# Scaling with thickness above a few kilohertz does not locate the slow arc

The manuscript models a ceramic disc at 500 K whose impedance $Z$ shows two arcs. It predicts other thicknesses $L$ from the reference disc, $L_0 = 1$ mm, by

$$Z(L) = \frac{L}{L_0}\,Z(L_0).$$

This is exact if the slow arc comes from grain boundaries ($f=0$), whose number grows with $L$. If the arc comes from the two electrode contacts ($f=1$), the formula fails by the percentage mapped here.

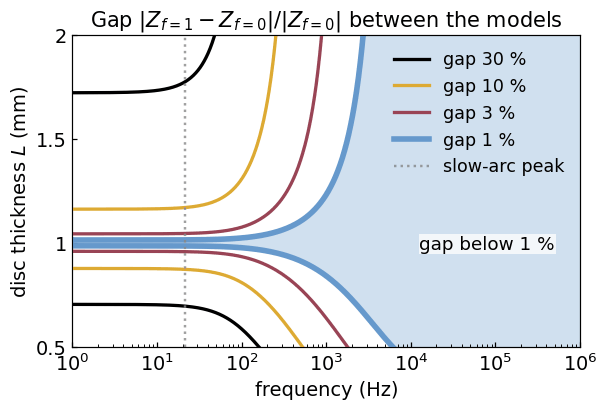

The authors conclude that, because the formula holds to 1 % throughout the blue region, the slow arc belongs to the grain boundaries. The first half of that sentence is right and useful. The second does not follow: in the blue region, a disc with resistive contacts would obey the formula almost as well.

## Where the formula is good enough

Follow the lower blue curve to the bottom edge, at about 6 kHz. From there to 1 MHz, the formula is safe to 1 % of $|Z|$ for every thickness drawn, whichever model is true. For the thickest disc the safe range starts earlier, where the upper blue curve meets the top edge.

The unequal limits follow from

$$\text{gap} = s\,\left|1-\frac{L_0}{L}\right|,$$

where $s$ is the magnitude of the slow element's impedance divided by that of the total, both at 1 mm. The thickness factor is 1 at 0.5 mm but only ½ at 2 mm, so $s$ must fall further for the thin disc. It does fall with frequency, because displacement current increasingly carries the signal across the resistive layers.

The dotted line is a poor guide to this limit. The contours have barely begun to bend there, and 6 kHz is nearly three hundred times the peak frequency of 21 Hz.

The authors should also state that the tolerance applies to the complex impedance as a whole. Take 1 kHz at the top edge and note which two contours enclose that point. The gap is modest, yet the calculated imaginary parts are −58.4 kΩ for boundaries and −47.9 kΩ for contacts, a difference of 18 %. The real parts are almost equal. A formula adequate for $|Z|$ can therefore be inadequate for a capacitance.

## What the conclusion would need

The evidence has to come from the left of the map, well away from 1 mm, where all contours close in on a thickness at which the models coincide. The flat part of the upper black curve shows what is available. Insert its height for $L$ in

$$s = \frac{0.30}{1-L_0/L}$$

and the result is the slow arc's share of the low-frequency impedance. It should agree with the circuit values, 500 kΩ for the slow arc and 199 kΩ for the fast one. With so large a share, a 2 mm disc measured near or below the dotted line would separate the two pure models clearly: its slow-arc resistance should be 1000 kΩ for boundaries and 500 kΩ for contacts.

I therefore ask for the following:

1. **Spectra of at least three thicknesses**, extending below the slow peak, with temperature, electrode area, contacts and grain size held fixed.
2. **The slow-arc resistance plotted against $L$** and extrapolated to $L=0$. An intercept of zero within the errors would point to the volume of the disc; a finite one would reveal a contribution that does not grow with thickness.
3. **A second grain size**, if the intercept is zero. Resistive shells inside grains would also scale with $L$. For unchanged individual boundaries, doubling the grain size should halve the slow-arc resistance. Microscopy should check that the heat treatment has not altered the boundaries too.

The map itself cannot replace these data. It compares two calculated layer models, with rough parameters for acceptor-doped strontium titanate and a contact layer constructed to match the same spectrum at 1 mm. It tells the authors where to measure, and where the scaling formula may be used without knowing the answer.